\section*{Subthreshold swing with depletion and interface-trap capacitance}

\textbf{Lecturer.} The subthreshold swing of a MOSFET is the change of gate voltage $V_G$ per decade of drain current $I_D$, taken at fixed drain voltage $V_D$:
\begin{equation}\label{eq:def}
S=\left(\frac{\partial\log_{10}I_D}{\partial V_G}\right)^{-1}=(\ln 10)\left(\frac{\partial\ln I_D}{\partial V_G}\right)^{-1}.
\end{equation}
We calculate it for an n-channel transistor of width $W$ and length $L$ on a uniform p-type body of permittivity $\varepsilon_s$, with fully ionised acceptors of density $N_A$. The gate is an ideal conductor on an oxide of thickness $t_{ox}$, permittivity $\varepsilon_{ox}$ and capacitance $C_{ox}=\varepsilon_{ox}/t_{ox}>0$. All charges and capacitances are per unit area. Source and body are grounded, $V_D>0$, and the device is in a steady state at a uniform temperature $T$. The elementary charge is $q>0$, and $\phi_t=kT/q$ is the thermal voltage. The electrons obey Boltzmann statistics and move by drift and diffusion with a constant mobility $\mu$. The drain current is their current along the channel, with no generation, recombination or gate leakage.

\textbf{Student.} With voltages on both gate and drain, that is a two-dimensional problem out of equilibrium. What reduces it to one dimension?

\textbf{Lecturer.} The long-channel premise. Let $x$ be the depth below the interface, $y$ the distance from the source, and $\psi$ the potential measured from the neutral body, with surface value $\psi_s$. We drop $\partial^2\psi/\partial y^2$ from Poisson's equation. We also take the electron quasi-Fermi level to lie $qV(y)$ below the Fermi level of the body, independently of $x$, with $V(0)=0$ and $V(L)=V_D$. With the intrinsic density $n_i$, the electron density is then
\begin{equation}\label{eq:ne}
n_e=N_A\exp\frac{\psi-2\phi_F-V}{\phi_t},\qquad \phi_F=\phi_t\ln\frac{N_A}{n_i}.
\end{equation}
Write $\psi_0$ for $\psi_s$ at the source end. Weak inversion means $\phi_F<\psi_0<2\phi_F$. We take $\phi_F\gg\phi_t$, stay several $\phi_t$ below the upper limit, and leave the electrons out of Poisson's equation.

\subsection*{Problem 1. The depletion capacitance}

\textbf{Lecturer.} Use the depletion approximation: the charge density is $-qN_A$ down to a depth $w$ and zero below it. Find the magnitude $Q_d$ of the depletion charge, the surface field $E_s$, and $C_d=dQ_d/d\psi_s$.

\paragraph{Solution.}
\textbf{Student.} Poisson's equation reads $\partial^2\psi/\partial x^2=qN_A/\varepsilon_s$. Both the potential and the field vanish at $x=w$, so two integrations give
\begin{equation}\label{eq:w}
\psi=\psi_s\left(1-\frac{x}{w}\right)^2,\qquad w=\sqrt{\frac{2\varepsilon_s\psi_s}{qN_A}}.
\end{equation}
The charge is $Q_d=qN_Aw=\sqrt{2q\varepsilon_sN_A\psi_s}$, and Gauss's law gives $E_s=Q_d/\varepsilon_s=2\psi_s/w$. Differentiating the charge,
\begin{equation}\label{eq:cd}
C_d=\sqrt{\frac{q\varepsilon_sN_A}{2\psi_s}}=\frac{\varepsilon_s}{w}.
\end{equation}
But charge divided by voltage, $Q_d/\psi_s$, is twice this. Why should I prefer the derivative?

\textbf{Lecturer.} Because the swing is itself a derivative, and it involves the charge added by a small step in potential. That charge appears at the edge of the depletion layer, a distance $w$ from the surface, so $d\psi_s=w\,dQ_d/\varepsilon_s$.

\subsection*{Problem 2. Traps and the gate's share of the surface potential}

\textbf{Lecturer.} Add interface traps with a constant density $D_{it}$ per unit area and unit energy. Each holds at most one electron and exchanges it with the conduction band alone, so its steady occupancy is the Fermi function at the electron quasi-Fermi level. Take that level to be many $kT$ from both band edges. Find the trap capacitance, and then the response of $\psi_s$ to $V_G$ and to $V$.

\paragraph{Solution.}
\textbf{Lecturer.} Measure the trap energy $E$ from the intrinsic level at the surface. On this scale the quasi-Fermi level lies at $\zeta=q(\psi_s-V-\phi_F)$, and the occupancy is $f=1/[1+e^{(E-\zeta)/kT}]$. The trapped electrons carry a charge of magnitude $Q_{it}=qD_{it}\int f\,dE$. Now $\partial f/\partial\psi_s=-q\,\partial f/\partial E$, which decays exponentially on both sides of $\zeta$. With distant band edges we extend the limits to infinity:
\begin{equation}\label{eq:cit}
C_{it}=\frac{\partial Q_{it}}{\partial\psi_s}=q^2D_{it}\int_{-\infty}^{\infty}\left(-\frac{\partial f}{\partial E}\right)dE=q^2D_{it}.
\end{equation}

\textbf{Student.} Each trap holds one charge, yet $q$ appears squared. And you have not said whether the traps are donors or acceptors.

\textbf{Lecturer.} One factor $q$ turns a potential step into an energy step, and the other turns a number of electrons into a charge. Filling a donor takes it from $+q$ to zero, and filling an acceptor takes it from zero to $-q$. The change is the same, so the two kinds differ by a constant charge. Collect that constant, any fixed oxide charge and the work-function difference into one voltage $V_0$. The gate charge balances the depletion and trap charges, and dividing it by $C_{ox}$ gives the voltage across the oxide. Hence
\begin{equation}\label{eq:gate}
V_G=V_0+\psi_s+\frac{Q_d(\psi_s)}{C_{ox}}+\frac{C_{it}}{C_{ox}}(\psi_s-V).
\end{equation}
Define the two ratios
\begin{equation}\label{eq:mn}
m=1+\frac{C_d}{C_{ox}},\qquad n=1+\frac{C_d+C_{it}}{C_{ox}}.
\end{equation}
The differential of \eqref{eq:gate} is $dV_G=n\,d\psi_s-(n-m)\,dV$, and therefore
\begin{equation}\label{eq:lever}
\left(\frac{\partial\psi_s}{\partial V_G}\right)_V=\frac{1}{n},\qquad
\left(\frac{\partial\psi_s}{\partial V}\right)_{V_G}=1-\frac{m}{n}.
\end{equation}

\textbf{Student.} The traps lie between the oxide and the depletion layer. Should the three capacitances not be in series?

\textbf{Lecturer.} The traps form a sheet, and no potential drops across it. The same step $d\psi_s$ changes both $Q_{it}$ and $Q_d$, and those changes add. So $C_{it}$ and $C_d$ are in parallel, and the pair is in series with the oxide. The surface receives the fraction $C_{ox}/(C_{ox}+C_d+C_{it})=1/n$ of a gate step.

\subsection*{Problem 3. The electron charge}

\textbf{Lecturer.} Find the magnitude $Q_n$ of the electron charge and its logarithmic derivative with respect to $\psi_s$. As a further premise, for $\psi_s\gg\phi_t$, replace the parabola \eqref{eq:w} by its tangent $\psi_s-E_sx$ when integrating over depth.

\paragraph{Solution.}
\textbf{Student.} By \eqref{eq:ne} the density then decays as $\exp(-E_sx/\phi_t)$. Its decay length is
\begin{equation}\label{eq:delta}
\frac{\phi_t}{E_s}=w\,\delta,\qquad \delta=\frac{\phi_t}{2\psi_s},
\end{equation}
so $\delta$ is the thickness of the electron layer as a fraction of the depletion width. The integral over depth is the surface density times this length. Since $qN_A/E_s=\varepsilon_s/w=C_d$,
\begin{equation}\label{eq:qn}
Q_n=\phi_tC_d\exp\frac{\psi_s-2\phi_F-V}{\phi_t}.
\end{equation}
The prefactor varies as $\psi_s^{-1/2}$, which gives
\begin{equation}\label{eq:dlnq}
\left(\frac{\partial\ln Q_n}{\partial\psi_s}\right)_V=\frac{1}{\phi_t}-\frac{1}{2\psi_s}=\frac{1-\delta}{\phi_t}.
\end{equation}
But we removed these electrons from Poisson's equation, and now their charge grows exponentially. They must have a capacitance of their own.

\textbf{Lecturer.} They do, and your last two equations give it:
\begin{equation}\label{eq:cn}
\frac{1}{C_d}\left(\frac{\partial Q_n}{\partial\psi_s}\right)_V=(1-\delta)\exp\frac{\psi_s-2\phi_F-V}{\phi_t}.
\end{equation}
The exponential falls by a factor $e$ for each $\phi_t$ by which $\psi_s-V$ lies below $2\phi_F$. By \eqref{eq:lever}, $\psi_s-V$ decreases from source to drain, so the exponential is largest at the source. Keeping $\psi_0$ several $\phi_t$ below $2\phi_F$ thus keeps the electron capacitance small against $C_d$ along the whole channel.

\subsection*{Problem 4. The drain current}

\textbf{Lecturer.} Express $I_D$ as an integral over $V$. Evaluate it with $C_d$ frozen at its source value, both in the prefactor of \eqref{eq:qn} and in $m$ and $n$.

\paragraph{Solution.}
\textbf{Lecturer.} By the Einstein relation the diffusion coefficient is $\mu\phi_t$. With \eqref{eq:ne}, the drift and diffusion fluxes of electrons towards the drain combine into
\begin{equation}\label{eq:flux}
\mu n_e\frac{\partial\psi}{\partial y}-\mu\phi_t\frac{\partial n_e}{\partial y}=\mu n_e\frac{dV}{dy}.
\end{equation}
Multiply by $q$ and integrate over depth and width to obtain $I_D=\mu WQ_n\,dV/dy$, counted positive into the drain. The current is the same at every $y$, so integration from source to drain gives
\begin{equation}\label{eq:int}
I_D=\frac{\mu W}{L}\int_0^{V_D}Q_n\,dV.
\end{equation}
With $m$ and $n$ constant, \eqref{eq:lever} integrates to $\psi_s=\psi_0+(1-m/n)V$. Then $Q_n=Q_0\exp[-mV/(n\phi_t)]$, where $Q_0$ is the charge \eqref{eq:qn} at the source, and
\begin{equation}\label{eq:id}
I_D=\frac{\mu W}{L}\,\frac{n}{m}\,\phi_t^2C_d\,
e^{(\psi_0-2\phi_F)/\phi_t}\left[1-e^{-mV_D/(n\phi_t)}\right].
\end{equation}

\textbf{Student.} I expected pure diffusion and a bracket $1-e^{-V_D/\phi_t}$. The gate voltage is the same all along the channel, so how can the surface potential vary?

\textbf{Lecturer.} Without traps it does not: $n=m$, and you recover your bracket. With traps, the falling quasi-Fermi level empties some of them towards the drain. Less negative charge is trapped there, so $\psi_s$ is higher and a field acts along the channel. The diffusion current is $-\mu W\phi_t\,dQ_n/dy=(m/n)I_D$, and drift carries the remaining fraction $1-m/n$. For $V_D\gg(n/m)\phi_t$ the bracket tends to one and the current saturates.

\subsection*{Problem 5. The swing}

\textbf{Lecturer.} Keep $C_d$ frozen while the gate voltage moves about its operating point. Find the swing, and call this value $S_0$.

\paragraph{Solution.}
\textbf{Student.} The gate voltage then enters \eqref{eq:id} through $\psi_0$ alone. We have $\partial\ln I_D/\partial\psi_0=1/\phi_t$, and $d\psi_0/dV_G=1/n$ from \eqref{eq:lever}. The chain rule and the definition \eqref{eq:def} give $S_0=(\ln 10)\,n\phi_t$, or
\begin{equation}\label{eq:swing}
\boxed{S_0=(\ln 10)\,\frac{kT}{q}\left[1+\frac{C_d+C_{it}}{C_{ox}}\right],\qquad C_{it}=q^2D_{it}.}
\end{equation}
But I never used saturation. The mobility, the dimensions and the fixed oxide charge have disappeared too. Have I lost something?

\textbf{Lecturer.} The mobility, $W/L$ and the drain bracket multiply the current by factors independent of $V_G$, so they drop out of its logarithmic derivative. Equation \eqref{eq:swing} therefore holds in saturation and below it. Fixed charge enters $V_0$ and shifts the curve along the voltage axis without changing its shape. Trap charge changes with $\psi_s$, so it stretches the curve. One decade of current takes a step in surface potential of
\begin{equation}\label{eq:min}
S_{\min}=(\ln 10)\,\frac{kT}{q},
\end{equation}
and the gate must move $n$ times as far to produce it. Since $n>1$, we have $S_0>S_{\min}$.

\subsection*{Problem 6. The lower bound with a varying depletion capacitance}

\textbf{Student.} That bound rests on freezing $C_d$, which by \eqref{eq:cd} changes with the gate voltage and along the channel. Its variation might take the swing below $S_{\min}$.

\textbf{Lecturer.} Then let it vary. Derive $S$ from \eqref{eq:qn} and \eqref{eq:int}, prove that $S>S_{\min}$, and enclose $S$ between values computed at the two ends of the channel.

\paragraph{Solution.}
\textbf{Lecturer.} At each fixed $V$, equations \eqref{eq:lever} and \eqref{eq:dlnq} give
\begin{equation}\label{eq:G}
\frac{\partial Q_n}{\partial V_G}=\frac{G}{\phi_t}\,Q_n,\qquad G(\psi_s)=\frac{1-\delta}{n},
\end{equation}
with the local values of $\delta$ and $n$. The limits in \eqref{eq:int} do not depend on $V_G$, so we differentiate under the integral and divide by $I_D$:
\begin{equation}\label{eq:avg}
S=\frac{S_{\min}}{\langle G\rangle},\qquad
\langle G\rangle=\frac{\int_0^{V_D}G\,Q_n\,dV}{\int_0^{V_D}Q_n\,dV}.
\end{equation}
By \eqref{eq:lever}, $\psi_s$ does not decrease towards the drain, so $\psi_s\ge\psi_0\gg\phi_t$ and $0<\delta<1$ throughout. Together with $n>1$ this gives $0<G<1$. An average with the positive weight $Q_n$ lies in the same interval, and hence
\begin{equation}\label{eq:bound}
S>(\ln 10)\,\frac{kT}{q}.
\end{equation}

\textbf{Student.} Both $\delta$ and $n$ fall as $\psi_s$ rises, so $G$ is an increasing function. Its average lies between its value at the source and its value at the drain, where $\psi_s=\psi_L$. With $\delta_0=\phi_t/(2\psi_0)$,
\begin{equation}\label{eq:ends}
\frac{S_{\min}}{G(\psi_L)}\le S\le\frac{S_{\min}}{G(\psi_0)}=\frac{S_0}{1-\delta_0}.
\end{equation}
Without traps $\psi_L=\psi_0$, the two ends coincide, and $S=S_0/(1-\delta_0)$. Still, I cannot see that this proves a bound for every kind of transistor.

\textbf{Lecturer.} It proves one for transistors that meet our premises. Positive capacitances make $\psi_s$ move more slowly than $V_G$. Boltzmann statistics, in a layer that thins as $\psi_s$ rises, make $\ln Q_n$ move more slowly than $\psi_s/\phi_t$. Drift and diffusion at constant mobility make the current a fixed multiple of the integral of $Q_n$. The swing approaches $S_{\min}$ when both $(C_d+C_{it})/C_{ox}$ and $\delta$ tend to zero.

\subsection*{Problem 7. A bulk silicon transistor}

\textbf{Lecturer.} A long-channel bulk silicon nMOSFET has $5$~nm of SiO$_2$ and operates at $300$~K with $V_D=0.15$~V. For silicon use the compiled values $\varepsilon_s/\varepsilon_0=11.7$ (Ioffe Institute) and band gap $E_g=1.12$~eV (Wing 2021). The following are assumed parameters, so the results belong to this model device: $\varepsilon_{ox}/\varepsilon_0=3.9$, $n_i=1 \times 10^{10}$~cm$^{-3}$, $N_A=5 \times 10^{17}$~cm$^{-3}$, $D_{it}=5 \times 10^{11}$~cm$^{-2}$\,eV$^{-1}$, and an intrinsic level at midgap. Find the swing in the middle of weak inversion, $\psi_0=3\phi_F/2$, first from \eqref{eq:swing} and then from \eqref{eq:avg}.

\paragraph{Solution.}
\textbf{Student.} The thermal voltage is $25.85$~mV, so $S_{\min}=59.5$~mV per decade. Next, $\phi_F=0.458$~V and $\psi_0=0.687$~V, and \eqref{eq:w} gives $w=42.2$~nm. The capacitances are
\begin{equation}
\begin{aligned}
C_{ox}&=690.6\ \mathrm{nF/cm^2},\\
C_d&=245.7\ \mathrm{nF/cm^2},\\
C_{it}&=80.1\ \mathrm{nF/cm^2}.
\end{aligned}
\end{equation}
Thus $m=1.356$ and $n=1.472$, and
\begin{equation}
S_0=87.6\ \text{mV per decade}.
\end{equation}
On top of $S_{\min}$, the depletion layer contributes $21.2$~mV per decade and the traps contribute $6.9$~mV per decade. Before I accept that, does the operating point meet our conditions?

\textbf{Lecturer.} At the source $\delta_0=0.0188$, so the electron layer is thin against the depletion layer. The electron capacitance \eqref{eq:cn} is $1.4 \times 10^{-4}$ of $C_d$. The quasi-Fermi level lies $E_g/2-\zeta=12.8\,kT$ below the conduction band edge. The bracket in \eqref{eq:id} is $0.995$, so the current is within one percent of saturation.

For the average \eqref{eq:avg} we need $\psi_s$ along the channel. Put $r=C_{it}/C_{ox}$ and $\gamma=\sqrt{2q\varepsilon_sN_A}/C_{ox}$. Equation \eqref{eq:gate} is a quadratic in $\sqrt{\psi_s}$, with the positive root
\begin{equation}\label{eq:root}
\sqrt{\psi_s}=\frac{\sqrt{\gamma^2+4(1+r)(V_G-V_0+rV)}-\gamma}{2(1+r)}.
\end{equation}
Our operating point has $V_G-V_0=1.256$~V, and at the drain $\psi_L=0.699$~V. Since $\psi_L-V_D$ exceeds $\phi_F$, the whole channel is weakly inverted. The inequalities \eqref{eq:ends} place $S$ between $89.07$ and $89.29$~mV per decade. Numerical integration of \eqref{eq:avg} with \eqref{eq:root} gives
\begin{equation}
S=89.25\ \text{mV per decade},
\end{equation}
which is $1.9$ percent above $S_0$.

\subsection*{Problem 8. The trap density from the swing}

\textbf{Lecturer.} Treat this last value of $S$ as a reading taken on the same silicon device, with $C_{ox}$, $C_d$ and $\psi_0$ known. Recover $D_{it}$, first with $C_d$ frozen and then with the factor $1-\delta_0$ included.

\paragraph{Solution.}
\textbf{Student.} Setting $S_0$ equal to the reading and solving \eqref{eq:swing} gives the estimate
\begin{equation}\label{eq:D0}
D^{(0)}=\frac{1}{q^2}\left[C_{ox}\left(\frac{S}{S_{\min}}-1\right)-C_d\right].
\end{equation}
Its value is $6.19 \times 10^{11}$~cm$^{-2}$\,eV$^{-1}$, which is $24$ percent above the density we put in. How can so small a difference in swing do that?

\textbf{Lecturer.} The subtraction assigns the whole difference $S-S_0$ to the traps. The relative error is that difference divided by the trap contribution $S_{\min}C_{it}/C_{ox}$, which is less than a tenth of the swing here. Even with no traps, inserting $S=mS_{\min}/(1-\delta_0)$ into \eqref{eq:D0} returns the apparent density
\begin{equation}
D_{\mathrm{app}}=\frac{C_{ox}+C_d}{q^2}\,\frac{\delta_0}{1-\delta_0}
=1.12 \times 10^{11}\ \mathrm{cm^{-2}\,eV^{-1}}.
\end{equation}

\textbf{Student.} Then I should equate the reading to the upper end of \eqref{eq:ends}, which gives
\begin{equation}
D^{(1)}=\frac{1}{q^2}\left[C_{ox}\left(\frac{(1-\delta_0)S}{S_{\min}}-1\right)-C_d\right].
\end{equation}
This vanishes for a device without traps. Because $(1-\delta_0)S\le S_0$, it cannot exceed $D_{it}$.

\textbf{Lecturer.} For our model transistor, with $5$~nm of oxide at $300$~K, the swing of $89.25$~mV per decade gives $D^{(1)}=4.97 \times 10^{11}$~cm$^{-2}$\,eV$^{-1}$, which is $0.55$ percent below the assumed trap density.

Compare the swing $S$ from \eqref{eq:avg} with the frozen-$C_d$ value $S_0$ as the trap density varies, at fixed $t_{ox}=5$~nm, $N_A=5 \times 10^{17}$~cm$^{-3}$, $T=300$~K, $V_D=0.15$~V and $\psi_0=0.687$~V. The depletion layer keeps both well above $S_{\min}$ even without traps, and $S$ exceeds $S_0$ by only about 2 percent. But the curves rise slowly, so this small vertical gap is a large horizontal one: $S$ meets our reading at the assumed $5 \times 10^{11}$~cm$^{-2}$\,eV$^{-1}$, while $S_0$ reaches it only at $D^{(0)}=6.19 \times 10^{11}$~cm$^{-2}$\,eV$^{-1}$.

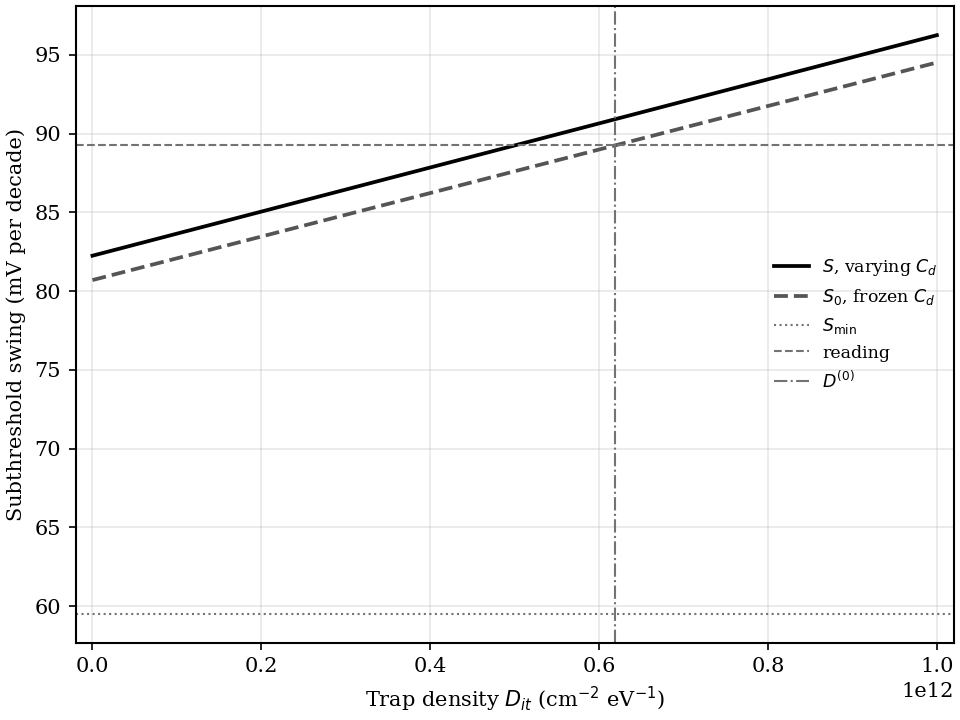

